\section*{Layer, signs and local state}

I consider the lightly doped n-type collector epilayer of an npn germanium transistor. The coordinate $x$ runs from the internal base--collector junction edge at $x=0$ to the buried-layer edge at $x=L$. Subscript i marks the first edge and subscript x the second. The area $A$, the ionised donor density $N_C$, the electron mobility $\mu$ and the temperature $T$ are uniform. Here $N_C$ denotes a doping, not a density of states.

The elementary charge is $q>0$ and the thermal voltage is $V_T=k_BT/q$. I count the epilayer current $I_{\rm epi}$ as positive when electrons move toward $+x$, so that conventional current flows toward $-x$. This is the normal direction of collector current in an npn transistor.

I write $\psi$ for the electrostatic potential, and $\phi_n$, $\phi_p$ for the quasi-Fermi potentials. With Boltzmann statistics and uniform band edges,
\begin{equation}
n=n_i e^{(\psi-\phi_n)/V_T},\qquad p=n_i e^{(\phi_p-\psi)/V_T}.
\label{eq:boltz}
\end{equation}
The zero of $\psi$ is chosen so that both prefactors equal the intrinsic density $n_i$. The local junction voltage is
\begin{equation}
V(x)=\phi_p-\phi_n,\qquad V(0)=V_{BCi},\qquad V(L)=V_{BCx}.
\end{equation}
Multiplying the two densities removes $\psi$:
\begin{equation}
pn=n_i^2e^{V/V_T}.
\label{eq:mass}
\end{equation}

Quasi-neutrality is the statement $n=p+N_C$. Inserting it in \eqref{eq:mass} gives a quadratic equation for the hole density,
\begin{equation}
p^2+N_Cp-n_i^2e^{V/V_T}=0 .
\end{equation}
Its roots have a negative product, so one root is positive, and I keep that one. I define
\begin{equation}
K=\sqrt{1+\gamma e^{V/V_T}},\qquad \gamma=\left(\frac{2n_i}{N_C}\right)^2 .
\label{eq:K}
\end{equation}
The densities are then
\begin{equation}
p=\frac{N_C}{2}(K-1),\qquad n=\frac{N_C}{2}(K+1),\qquad n+p=N_CK .
\label{eq:dens}
\end{equation}
Thus $K$ is the total mobile-carrier density divided by the doping. At the two edges I call its values $K_i$ and $K_x$.

The transport premises are a steady state, no net recombination in the layer, and no hole current. The first two make $I_{\rm epi}$ independent of $x$. The third makes $\phi_p$ flat wherever holes are present, because in drift--diffusion transport the hole current density is $-q\mu_p p\,d\phi_p/dx$.

With the resistance of a layer whose electron density equals its doping,
\begin{equation}
R_{\rm epi}=\frac{L}{qA\mu N_C},
\label{eq:R}
\end{equation}
the result I want to derive twice is
\begin{equation}
I_{\rm epi}=\frac{V_{BCi}-V_{BCx}+V_T\left[K_i-K_x-\ln\dfrac{1+K_i}{1+K_x}\right]}{R_{\rm epi}} .
\label{eq:kull}
\end{equation}

\section*{First derivation: integrate over the quasi-Fermi splitting}

The electron current density along $+x$ is $J_n=-q\mu n\,d\phi_n/dx$. A flat $\phi_p$ gives $d\phi_n/dx=-dV/dx$, so $J_n=q\mu n\,dV/dx$. My current convention is $I_{\rm epi}=-AJ_n$, and therefore
\begin{equation}
I_{\rm epi}\,dx=-qA\mu n\,dV .
\label{eq:local}
\end{equation}
I integrate the left side from $0$ to $L$. On the right, $V$ runs from $V_{BCi}$ to $V_{BCx}$, and the minus sign exchanges these limits:
\begin{equation}
I_{\rm epi}L=qA\mu\int_{V_{BCx}}^{V_{BCi}}n(V)\,dV .
\end{equation}
Equations \eqref{eq:dens} and \eqref{eq:R} turn this into
\begin{equation}
I_{\rm epi}R_{\rm epi}=\int_{V_{BCx}}^{V_{BCi}}\frac{1+K(V)}{2}\,dV .
\label{eq:int}
\end{equation}

I now change the variable from $V$ to $K$. Differentiating $K^2=1+\gamma e^{V/V_T}$ gives
\begin{equation}
K\,dK=\frac{K^2-1}{2V_T}\,dV,\qquad dV=\frac{2V_TK}{K^2-1}\,dK .
\end{equation}
One factor $K+1$ cancels, and what remains is elementary:
\begin{equation}
\frac{1+K}{2}\,dV=V_T\frac{K}{K-1}\,dK
=V_T\left(1+\frac{1}{K-1}\right)dK .
\end{equation}
The integral is therefore
\begin{equation}
I_{\rm epi}R_{\rm epi}=V_T\left[K_i-K_x+\ln\frac{K_i-1}{K_x-1}\right].
\label{eq:second}
\end{equation}
This form contains the edge voltages through $K$ alone. To bring them out, I factor $K^2-1$:
\begin{equation}
K-1=\frac{K^2-1}{K+1}=\frac{\gamma e^{V/V_T}}{K+1}.
\end{equation}
The logarithm of the edge ratio follows, with $\gamma$ cancelling:
\begin{equation}
\ln\frac{K_i-1}{K_x-1}=\frac{V_{BCi}-V_{BCx}}{V_T}-\ln\frac{1+K_i}{1+K_x}.
\label{eq:logs}
\end{equation}
Substitution in \eqref{eq:second} gives \eqref{eq:kull}.

\section*{Second derivation: add the forces on the two carrier gases}

Here I start from mechanics and do not use a quasi-Fermi gradient. I treat electrons and holes as two ideal gases with partial pressures $nk_BT$ and $pk_BT$. Each gas feels the electric field $E=-d\psi/dx$, its own pressure gradient, and friction against the lattice. Inertia and friction between the two gases are left out.

Let $v$ be the mean electron velocity along $+x$. Mobility relates the friction force per electron to $v$ as $qv/\mu$. The force balance per unit volume for electrons is
\begin{equation}
-qnE-k_BT\frac{dn}{dx}-\frac{qnv}{\mu}=0 .
\label{eq:fe}
\end{equation}
The holes have no mean velocity, since their current vanishes. They feel no lattice friction, and
\begin{equation}
qpE-k_BT\frac{dp}{dx}=0 .
\label{eq:fh}
\end{equation}

I add the two balances. The charge difference $n-p$ equals $N_C$ by neutrality, so the sum contains the constant doping in place of the varying electron density:
\begin{equation}
\frac{qnv}{\mu}=-qN_CE-k_BT\frac{d(n+p)}{dx}.
\end{equation}
Since $I_{\rm epi}=qAnv$, this is
\begin{equation}
\frac{I_{\rm epi}}{A\mu}=qN_C\frac{d\psi}{dx}-k_BT\frac{d(n+p)}{dx}.
\label{eq:force}
\end{equation}
Both terms on the right are total derivatives, so no density profile is needed. Integration from $0$ to $L$ yields
\begin{equation}
\frac{I_{\rm epi}L}{A\mu}=qN_C(\psi_x-\psi_i)
+k_BT\left[(n+p)_i-(n+p)_x\right].
\end{equation}
I divide by $qN_C$ and use $n+p=N_CK$ at the edges:
\begin{equation}
I_{\rm epi}R_{\rm epi}=(\psi_x-\psi_i)+V_T(K_i-K_x).
\label{eq:balance}
\end{equation}

The remaining task is the electrostatic drop. The hole balance \eqref{eq:fh} says $-d\psi/dx=V_T\,d(\ln p)/dx$, and its integral is
\begin{equation}
\psi_x-\psi_i=V_T\ln\frac{p_i}{p_x}.
\label{eq:holes}
\end{equation}
The mass-action law \eqref{eq:mass}, used at the two edges, gives
\begin{equation}
\frac{p_i}{p_x}=e^{(V_{BCi}-V_{BCx})/V_T}\,\frac{n_x}{n_i^{\rm edge}},
\end{equation}
where $n_i^{\rm edge}$ is the electron density at the internal edge, not the intrinsic density. Its ratio to $n_x$ is $(1+K_i)/(1+K_x)$. Hence
\begin{equation}
\psi_x-\psi_i=V_{BCi}-V_{BCx}-V_T\ln\frac{1+K_i}{1+K_x}.
\label{eq:drop}
\end{equation}
Insertion in \eqref{eq:balance} gives \eqref{eq:kull} again.

This route also assigns a meaning to each part of the numerator. The voltage difference together with the logarithm is the electrostatic drop across the layer. The term $V_T(K_i-K_x)$ is the difference in total carrier pressure, divided by $qN_C$.

\section*{What each route assumes}

Both routes share these premises:
\begin{itemize}
\item one-dimensional steady flow through a uniform area, at uniform temperature;
\item uniform ionised doping, uniform band edges and quasi-neutrality;
\item Boltzmann statistics and a constant electron mobility;
\item no net recombination and no hole current.
\end{itemize}

The first route assumes in addition that an electron quasi-Fermi potential exists at every point, and that its gradient drives the electron current. It uses mass action throughout the layer, because $n$ has to be known as a function of $V$ under the integral.

The second route assumes ideal-gas partial pressures and friction against the lattice alone. It uses mass action at the two edges alone. Inside the layer it needs neutrality and the two force balances.

The premises are linked. For Boltzmann carriers, $d\phi_n/dx=d\psi/dx-V_T\,d(\ln n)/dx$. Multiplication by $-q\mu n$ gives drift plus diffusion with $D_n=\mu V_T$, which is the content of \eqref{eq:fe}. The routes are thus different calculations on the same transport physics: one is a quadrature over voltage, the other a sum of total derivatives in position.

They respond differently when a premise is relaxed. If $\mu$ depends on the local electron density, the first route still gives a closed voltage integral,
\begin{equation}
I_{\rm epi}=\frac{qA}{L}\int_{V_{BCx}}^{V_{BCi}}\mu(n)\,n\,dV .
\end{equation}
The second route then has $\int dx/\mu$ on its left side, which requires the density profile. If $\mu$ depends on position alone, both routes go through with $L/\mu$ replaced by $\int_0^L dx/\mu(x)$.

\section*{Limits and slope}

I check the slope first. Equation \eqref{eq:int} gives, at fixed $V_{BCx}$,
\begin{equation}
\frac{\partial I_{\rm epi}}{\partial V_{BCi}}=\frac{1+K_i}{2R_{\rm epi}} .
\label{eq:slope}
\end{equation}
It is positive, so the current rises with the internal voltage. The current vanishes when the edge voltages are equal, and exchanging them reverses its sign.

If $\gamma e^{V/V_T}$ tends to zero at both edges, both $K$ tend to 1. The bracket in \eqref{eq:kull} vanishes and Ohm's law remains:
\begin{equation}
I_{\rm epi}\to\frac{V_{BCi}-V_{BCx}}{R_{\rm epi}} .
\end{equation}

For the opposite limit I let $K_i$ and $K_x$ grow at a fixed ratio different from 1. The logarithm in \eqref{eq:second} then stays finite while $K_i-K_x$ grows. With $K\to2p/N_C$, I find
\begin{equation}
I_{\rm epi}\to\frac{V_T}{R_{\rm epi}}(K_i-K_x)\to\frac{2qAD_n}{L}(p_i-p_x).
\end{equation}
Diffusion gives half of this current, since $n$ and $p$ have equal gradients. The field that holds the holes in place gives the other half.

\section*{Germanium: what a large intrinsic density does}

I take $T=$ 300 K and the compiled germanium gap of 0.66 eV (Wing 2021). For the geometric mean of the two effective densities of states I use an assumed value $N_s=$ 0.01 nm$^{-3}$. The intrinsic density of this model is
\begin{equation}
n_i=N_s e^{-E_g/(2k_BT)},
\end{equation}
which gives 28.6 $\mu$m$^{-3}$. The assumed doping is $N_C=$ 100 $\mu$m$^{-3}$. Then $\gamma=$ 0.327, and at zero junction voltage $K=$ 1.15. Even in equilibrium the layer therefore holds 0.0760 holes per donor.

This changes the reading of $R_{\rm epi}$. By \eqref{eq:slope}, the electron conductance for a small voltage difference around equilibrium is 1.08 times $1/R_{\rm epi}$. I must therefore compute $R_{\rm epi}$ from the doping through \eqref{eq:R}, and not set it equal to the reciprocal of that conductance.

A second consequence concerns the onset of high injection. I define it by $p=N_C$, that is $K=3$. Equation \eqref{eq:K} gives the voltage
\begin{equation}
V_h=V_T\ln\frac{8}{\gamma}=V_T\ln\frac{2N_C^2}{n_i^2}
=\frac{E_g}{q}-2V_T\ln\frac{N_s}{\sqrt2\,N_C}.
\end{equation}
In the model $V_h=$ 82.7 mV. At fixed $T$, $N_s$ and $N_C$, a smaller gap lowers this voltage by the full change in $E_g/q$. At fixed $T$ and $N_C$, doubling $n_i$ lowers it by 35.8 mV.

\section*{One operating point}

I assume $\mu=$ 3000 cm$^2$/(V\,s), $L=$ 5 $\mu$m and $A=$ 10000 $\mu$m$^2$. Equation \eqref{eq:R} gives $R_{\rm epi}=$ 104 $\Omega$. The chosen edge voltages are $V_{BCi}=$ 0.15 V and $V_{BCx}=$ 0.05 V.

\begin{center}
\begin{tabular}{lcc}
Quantity & internal edge & buried-layer edge\\
$K$ & 10.5 & 1.81\\
$p/N_C$ & 4.73 & 0.403
\end{tabular}
\end{center}

The internal edge has more holes than donors, and the buried-layer edge has fewer. The electrostatic drop \eqref{eq:drop} is 63.6 mV, and the pressure term $V_T(K_i-K_x)$ is 224 mV. Their sum divided by $R_{\rm epi}$ gives
\[
I_{\rm epi}=\text{2.76}\ \text{mA}.
\]
Ohm's law with the same $R_{\rm epi}$ would give 0.961 mA. The ratio of the two currents is 2.87, which is the average of $n/N_C$ over the voltage interval by \eqref{eq:int}.

The epilayer current $I_{\rm epi}$ is plotted against $V_{BCi}$ for this layer, with $V_{BCx}=$ 0.05 V and $T=$ 300 K held fixed, together with Ohm's law for the same $R_{\rm epi}$. The full result lies above the ohmic line, and the gap widens as $V_{BCi}$ rises. At the marked voltage $V_h$, where the internal edge has as many holes as donors, the slope of the full curve is twice the ohmic one by \eqref{eq:slope}.

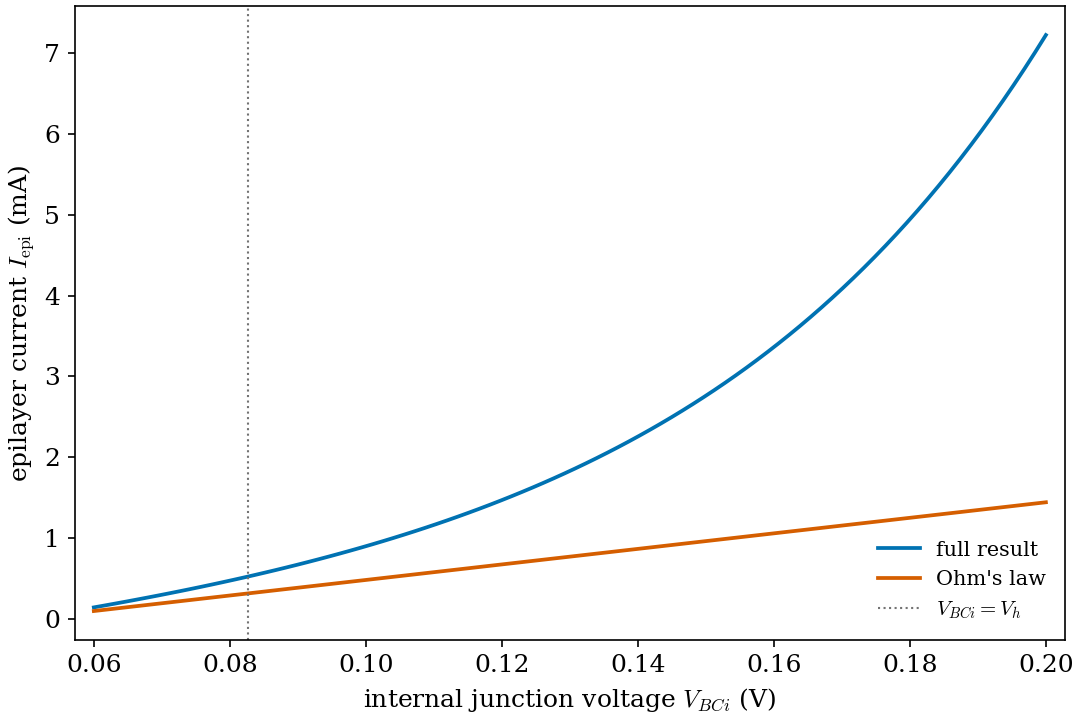

\section*{Profile and stored holes}

Since the current is uniform, I can apply \eqref{eq:second} to the part of the layer between $x$ and $L$. Its resistance is $R_{\rm epi}(1-x/L)$. With $s=K-1$ this reads
\begin{equation}
s+\ln s=c(x),\qquad
c(x)=\frac{I_{\rm epi}R_{\rm epi}}{V_T}\left(1-\frac{x}{L}\right)+s_x+\ln s_x .
\end{equation}
Exponentiation gives $se^s=e^{c}$, so the principal Lambert function $\mathcal W$ solves it:
\begin{equation}
p(x)=\frac{N_C}{2}\,\mathcal W\!\left(e^{c(x)}\right).
\end{equation}
At $x=L/2$ I obtain $p/N_C=$ 2.31. The mean of the two edge values is 2.56, so the midpoint lies below the straight line between them.

For dynamic behaviour I need the stored hole charge $Q=qA\int_0^Lp\,dx$. Equation \eqref{eq:local} replaces $dx$ by $dV$, and \eqref{eq:mass} makes the integrand a pure exponential:
\begin{equation}
Q=\frac{q^2A^2\mu}{I_{\rm epi}}\int_{V_{BCx}}^{V_{BCi}}pn\,dV
=\frac{qAN_CL\,V_T(K_i^2-K_x^2)}{4I_{\rm epi}R_{\rm epi}} .
\label{eq:charge}
\end{equation}
In the last step I used $n_i^2e^{V/V_T}=N_C^2(K^2-1)/4$ and \eqref{eq:R}. The ratio of charge to current is a time,
\begin{equation}
\tau=\frac{Q}{I_{\rm epi}}=\frac{L^2}{4D_n}\,
\frac{K_i^2-K_x^2}{\left[K_i-K_x+\ln\dfrac{K_i-1}{K_x-1}\right]^2}.
\end{equation}
When $K_i$ grows at fixed $K_x$, the last fraction tends to 1 and $\tau\to L^2/(4D_n)$. The model gives $\tau=$ 0.692 ns at the operating point and 0.806 ns in the limit.

If the edge voltages vary so slowly that each instant can be treated as a steady state, \eqref{eq:charge} supplies the stored charge and \eqref{eq:kull} the current from the same pair $K_i$, $K_x$.